We calculated the current of a one-dimensional ballistic tunnel transistor at 300 K, with band parameters close to those of indium phosphide. Electrons leave the valence band of a p-type source and tunnel across the gap into the channel's conduction band. Doping sets the source valence edge $E_v$, measured from the source Fermi level. As $E_v$ rises, the current passes through a maximum; Fig. 1 resolves the current by energy at three positions of the edge to show why.

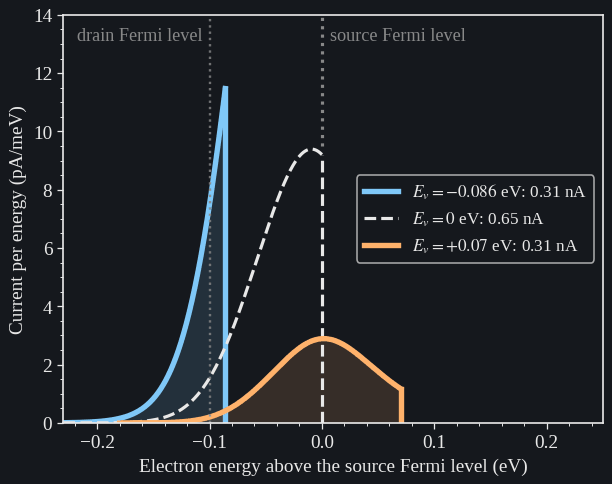

**Figure 1.** Net tunnelling current per unit energy for three source valence edges $E_v$. Each vertical drop marks the valence edge, above which the source has no states to supply; the legend gives the integrated currents. Dotted lines mark the Fermi levels, 0.1 eV apart. The channel conduction edge is kept 0.25 eV below $E_v$. Two-band WKB transmission; the junction screening length is held at 3.9 nm, although doping would change it in a real device.

The maximum exists because raising $E_v$ adds current at the top of the distribution and removes it everywhere below. The gain per meV of shift is the current density $J(E_v)$ carried by the newly admitted states, which is the height of the vertical drop. The loss arises because an electron at fixed energy now lies further below the valence edge, where its path through the gap is longer. Its size follows from the dashed and orange curves at the source Fermi level. Occupations there are identical, so the ratio of the two heights, about 3.2, is a ratio of transmissions alone. Spread over the 70 meV between the two edges, it gives a decay rate $\alpha \approx \ln(3.2)/70 \approx 0.017$ per meV. Treating $\alpha$ as constant, the total current $I$ responds as

$$\frac{dI}{dE_v} \approx J(E_v) - \alpha I .$$

The blue and orange distributions carry the same total current, so both lose roughly 5 pA/meV. The blue drop is more than twice as tall as this loss, and its current grows as the edge rises. The orange drop falls well short of it, because few electrons occupy source states that far above the Fermi level, and its current shrinks. For the dashed distribution the loss is about 11 pA/meV; comparing this with the height of its drop shows a near balance, with the loss slightly ahead. The optimum therefore lies just below $E_v = 0$, where the valence edge almost coincides with the source Fermi level. Heavier doping beyond this point supplies additional states at the top of the band, but too few of them are filled to repay the lower transmission of the electrons beneath.

Cost: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
